# When the Einstein relation fails for hopping ions

**Student:** You say that $D/v=kT/(qE)$ fails for Cu⁺ drifting through a thin oxide at high field. That relation comes from thermal equilibrium. How can a voltage break it?

**Lecturer:** An ion with a steady drift is not in equilibrium, so the derivation doesn't cover it. Let's take a model of one Cu⁺ ion, charge $q=+e$, in a 10 nm SiO₂ layer at 4 V and 300 K. The field is taken as uniform, $E=V/L=$ 0.400 V/nm. The ion hops between equivalent sites on a line along the field, with an assumed spacing $a=$ 0.4 nm. Successive hops are independent, and the neighbouring sites are empty.

The barrier top lies midway between sites. The field lowers the forward barrier by $qaE/2$ and raises the backward one by the same amount. With $g$ the zero-field rate in each direction, taken as independent of $E$,

$$\Gamma_\pm=g\,e^{\pm u},\qquad u=\frac{qaE}{2kT}.$$

**Student:** Then you need a long chain to define a diffusivity. Can it be made smaller?

**Lecturer:** Three sites are enough. Number the sites of the unbounded line and keep the number modulo 3. A forward hop takes 0 to 1, 1 to 2 and 2 to 0. The probabilities $P_n$ of the three labels obey

$$\dot P_n=\Gamma_+P_{n-1}+\Gamma_-P_{n+1}-(\Gamma_++\Gamma_-)P_n .$$

**Student:** I object to the ring. If the ion gains energy $qaE$ on every forward hop, it returns to site 0 with the potential lowered by $3qaE$. No electrostatic potential does that.

**Lecturer:** The ring is made of labels. The ion with label 0 after three forward hops sits $3a$ further down the line, where the potential is indeed lower. All sites have the same hop rates, so the labels obey a closed set of equations.

**Student:** Why not two labels, then?

**Lecturer:** With two, a forward hop and a backward hop both lead to the other label. The equations contain $\Gamma_++\Gamma_-$ alone, and the drift direction is lost. With one label nothing changes at all. Three is the smallest number that keeps both rates.

## Solving the three-site model

**Student:** Fine. Solve it.

**Lecturer:** Try $P_n\propto\omega^n e^{\lambda t}$ with $\omega=e^{2\pi i/3}$. Then

$$\lambda=\Gamma_+\omega^{-1}+\Gamma_-\omega-(\Gamma_++\Gamma_-)=-\kappa-i\Omega,$$

$$\kappa=\tfrac32(\Gamma_++\Gamma_-),\qquad \Omega=\tfrac{\sqrt3}{2}(\Gamma_+-\Gamma_-).$$

The other two eigenvalues are $\lambda^*$ and 0. For an ion that starts at label 0,

$$P_n(t)=\tfrac13+\tfrac23\,e^{-\kappa t}\cos\!\left(\Omega t-\tfrac{2\pi n}{3}\right).$$

The probability travels round the ring at angular frequency $\Omega$ while it spreads out at rate $\kappa$. Since $\Gamma_++\Gamma_-=2g\cosh u$ and $\Gamma_+-\Gamma_-=2g\sinh u$,

$$\frac{\kappa}{\Omega}=\sqrt3\,\coth u .$$

For our layer $u=$ 3.09, which gives $\kappa/g=$ 33.2 and $\Omega/g=$ 19.1. Their ratio is 1.739.

**Student:** Now I can read off the transport coefficients myself. A density wave of wavenumber $k$ decays at $Dk^2$ and moves with phase rate $vk$. Here $k=2\pi/(3a)$, so $D/v=\kappa/(\Omega k)$.

**Lecturer:** That reading requires $ka\to0$, and you have $ka=2\pi/3$. On the line, a wave $e^{ikna}$ has

$$\kappa(k)=(\Gamma_++\Gamma_-)(1-\cos ka),\qquad \Omega(k)=(\Gamma_+-\Gamma_-)\sin ka,$$

and so $\kappa(k)/\Omega(k)=\tan(ka/2)\coth u$. Your formula would make $D/v$ too large by the factor $\tan(\pi/3)/(\pi/3)=$ 1.65. We must get $D$ and $v$ from the displacement itself.

**Student:** But the ring has forgotten the displacement.

**Lecturer:** It has kept the two rates, and they determine the displacement. Let $N_+$ and $N_-$ be the numbers of forward and backward hops up to time $t$. The rates are the same at every site, so $N_+$ and $N_-$ are independent Poisson counts with means $\Gamma_+t$ and $\Gamma_-t$. A Poisson count has a variance equal to its mean. For $x=a(N_+-N_-)$,

$$\langle x\rangle=a(\Gamma_+-\Gamma_-)t,\qquad \operatorname{Var}x=a^2(\Gamma_++\Gamma_-)t .$$

Define $v$ as the growth rate of the mean and the longitudinal diffusivity $D$ as half the growth rate of the variance. Then

$$v=a(\Gamma_+-\Gamma_-)=\frac{2a\Omega}{\sqrt3},\qquad D=\frac{a^2}{2}(\Gamma_++\Gamma_-)=\frac{a^2\kappa}{3},$$

$$\boxed{\;\frac{D}{v}=\frac{a}{2\sqrt3}\,\frac{\kappa}{\Omega}=\frac a2\coth\frac{qaE}{2kT}\;}$$

## Comparison with the general statement

**Student:** You've shown this for three labels. Is it the law for the full line?

**Lecturer:** Check it with your wave argument, now in its proper limit:

$$\frac Dv=\lim_{k\to0}\frac{\kappa(k)}{k\,\Omega(k)}=\coth u\,\lim_{k\to0}\frac{\tan(ka/2)}{k}=\frac a2\coth u .$$

The three-site result and the long-wave result agree at every field $E>0$.

**Student:** And where is the Einstein relation in this?

**Lecturer:** At low field. As $u\to0$, $\coth u\to1/u$, and

$$\frac Dv\to\frac{a}{2u}=\frac{kT}{qE}.$$

As $u\to\infty$, $\coth u\to1$ and $D/v\to a/2$. Between these limits the ratio falls steadily, because the derivative of $\coth u$ is $-1/\sinh^2u$. To compare with Einstein at the same field, write

$$\frac{D/v}{kT/(qE)}=u\coth u .$$

For $u>0$ we have $\tanh u<u$, so this factor exceeds 1. The Einstein relation underestimates $D/v$ at every nonzero field in this model.

| $V$ (V) | $u$ | $D/v$ (nm) | $kT/(qE)$ (nm) | $u\coth u$ |
|---|---|---|---|---|
| 0.1 | 0.0774 | 2.59 | 2.59 | 1.002 |
| 1 | 0.774 | 0.308 | 0.259 | 1.192 |
| 4 | 3.09 | 0.201 | 0.0646 | 3.107 |

At 4 V, $D/v$ lies 0.41 % above its limit $a/2=$ 0.200 nm. The factor $u\coth u$ reaches 1.1 at $u=$ 0.553, which corresponds to 0.715 V across this layer.

As the voltage rises, $D/v$ leaves the Einstein line and levels off towards $a/2$, while the Einstein value keeps falling. The two limiting lines cross at $u=1$, or 1.29 V. Both curves are drawn against $V$ for a layer of 10 nm at 300 K, with the hop length held at $a=$ 0.4 nm.

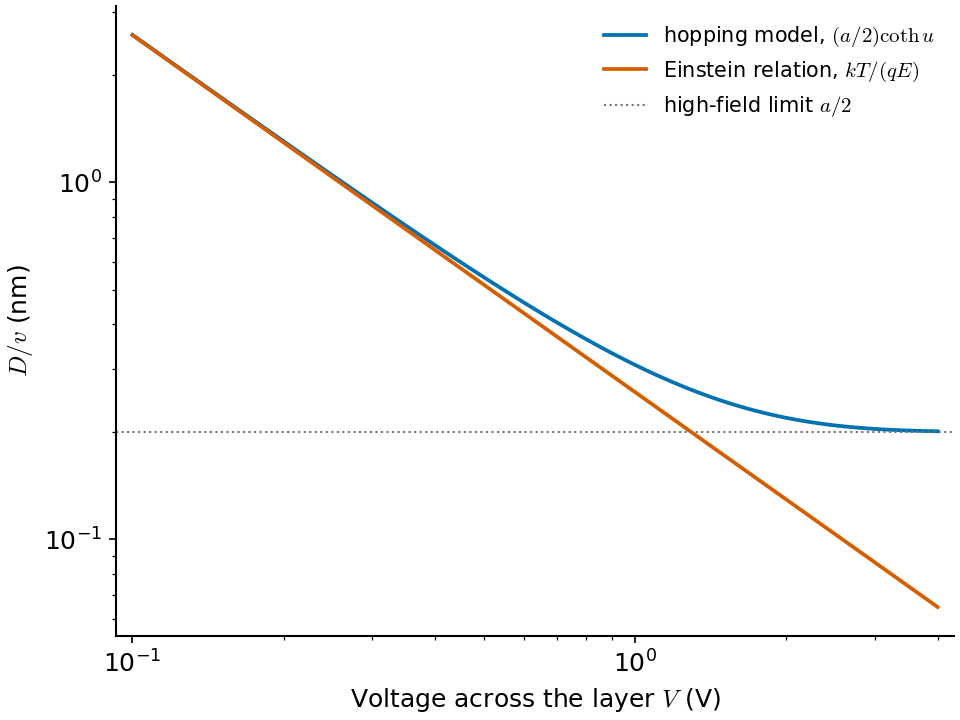

## Three objections

**Student:** Suppose I measured $D$ and $v$ in this model and solved $D/v=kT^*/(qE)$ for a temperature. At 4 V I'd find $T^*=$ 932 K. Is the ion hot?

**Lecturer:** The rates were built with $T=$ 300 K, and they still show it:

$$\frac{\Gamma_+}{\Gamma_-}=e^{qaE/kT}.$$

This is local detailed balance, and it holds at every field in the model. Your $T^*=T\,u\coth u$ mixes in the randomness of the hop count. At high field backward hops die out relative to forward ones. The forward count is still Poissonian, so the variance is $a$ times the mean displacement. Half of that is $D/v=a/2$, and no temperature appears in it.

**Student:** Then perhaps you used the wrong mobility. Einstein's relation should contain the slope $dv/dE$, not $v/E$.

**Lecturer:** Test it. From $v=2ag\sinh u$ and $du/dE=qa/(2kT)$,

$$\frac{kT}{q}\frac{dv}{dE}=a^2g\cosh u=D .$$

**Student:** So the Einstein relation survives!

**Lecturer:** With the differential mobility, and for a barrier top midway between the sites, yes. What breaks down is the form $D/v=kT/(qE)$. Now move the top to a fraction $\theta$ of the hop length, with $0<\theta<1$, measured from the starting site of a forward hop:

$$\Gamma_+=g\,e^{2\theta u},\qquad \Gamma_-=g\,e^{-2(1-\theta)u}.$$

Their ratio is still $e^{2u}$, so $D/v=(a/2)\coth u$ is unchanged. The slope, however, gives

$$\frac{kT}{q}\frac{dv}{dE}=D+\left(\theta-\tfrac12\right)a\,v .$$

For $\theta\ne\tfrac12$ and $v\neq0$ the differential form fails too. At zero field $v=0$, and it holds for every $\theta$. That is the equilibrium theorem you began with.

**Student:** My last objection is practical. If I know the drift velocity, why should I care about a fraction of a nanometre in $D/v$?

**Lecturer:** Because it sets how far the ions spread. Let independent ions start together on the unbounded line, and stop the clock when their mean displacement equals the layer thickness, at $t=L/v$. The standard deviation of their positions is

$$\sigma=\sqrt{2Dt}=\sqrt{2L\,\frac Dv}.$$

The rate $g$ has cancelled. The model gives $\sigma=$ 2.00 nm, while the Einstein value of $D/v$ would give 1.14 nm.

**Student:** That rests on your assumed hop length.

**Lecturer:** It does. With half that length at the same field, $D/v$ would be 0.109 nm instead of 0.201 nm. The Einstein value stays at 0.0646 nm, since it doesn't contain $a$. The quantity that decides between the two regimes is $qaE/(2kT)$, half the energy gained per forward hop in units of $kT$.